# Dislocation speed from a density count

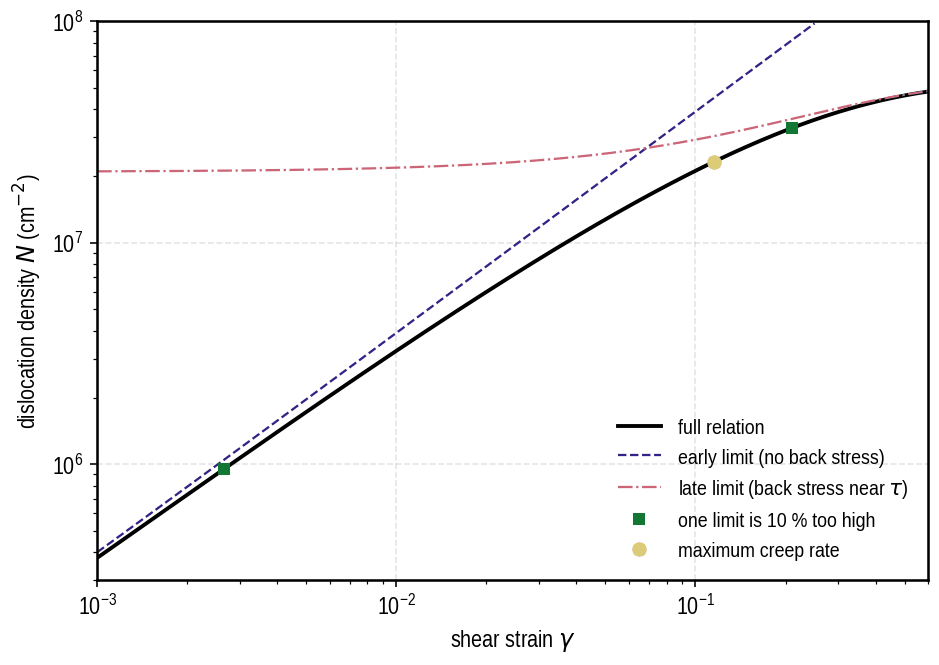

The figure shows a model calculation of creep in a crystal with few dislocations. Slip occurs on one system at constant resolved shear stress $\tau$, and the inputs are of the order of those for silicon at 1100 K. Density $N$ can be found by counting etch pits, and strain $\gamma$ with an extensometer.

All dislocations move, at a speed $v\propto(\tau-A\sqrt N)^m$, where $A\sqrt N$ is the back stress and $A$ a constant. The creep rate is $\dot\gamma=bNv$, with $b$ the Burgers vector. The fractional rise in $N$ per length of glide is taken as proportional to $\tau-A\sqrt N$. The late limit is then

$$N=N_f\left[1-e^{-1-\gamma/\Gamma}\right]^2,$$

where $\Gamma$ is a constant strain and $N_f$ is the density at which the back stress would equal $\tau$.

**Exercise.** The exponent $m$ is usually measured by following single dislocations under known stresses.

(a) Find $m$ from the figure instead. Neither $A$, $\tau$ nor $\Gamma$ is given.

(b) The stress is doubled at the same temperature, with the same $A$ and the same low initial density. By what factor does the maximum creep rate change?

## Solution

**(a)** Let $x=A\sqrt N/\tau=\sqrt{N/N_f}$ be the back stress as a fraction of the applied stress. Then

$$\dot\gamma\propto x^2(1-x)^m.$$

Setting the derivative of the logarithm to zero gives $2/x=m/(1-x)$, so at the maximum rate

$$m=\frac{2(1-x)}{x}.$$

The yellow circle supplies $N$ at this point: about $2.3\times10^7$ cm$^{-2}$.

$N_f$ is still needed. The black curve is still rising at the right edge, so its last value is too low. The *left* end of the salmon curve gives the missing density. There the curve is flat, which means that $\gamma/\Gamma$ is negligible and $N=N_f(1-e^{-1})^2=0.400\,N_f$. The height read there is about $2.1\times10^7$ cm$^{-2}$, hence

$$N_f=\frac{2.1\times10^7}{0.400}=5.25\times10^7\ \text{cm}^{-2}.$$

The late limit is far from the true density at small strain, yet its height there fixes the density that the crystal approaches at large strain.

Now

$$x=\sqrt{\frac{2.3}{5.25}}=0.662,\qquad m=\frac{2(0.338)}{0.662}=1.02.$$

Reading the circle as 2.2 or 2.4 instead of 2.3 gives $m=1.09$ or $0.96$. To the precision of the figure, $m\approx1.0$: speed is proportional to the stress left after subtracting the back stress.

In an experiment, the salmon curve would be fitted to densities counted late in the test and extended back to zero strain. The value of $m$ would then depend on the assumed back-stress law, on the multiplication law that shapes the fitted curve, and on all counted dislocations being mobile.

**(b)** The maximum stays at the same $x$, since $x$ there depends only on $m$. The density at the maximum therefore scales as $\tau^2$, and the speed as $\tau^m$. The maximum rate scales as $\tau^{m+2}\approx\tau^3$, so doubling the stress raises it by a factor of about 8. A creep test at two stresses can thus check the exponent obtained from the density count.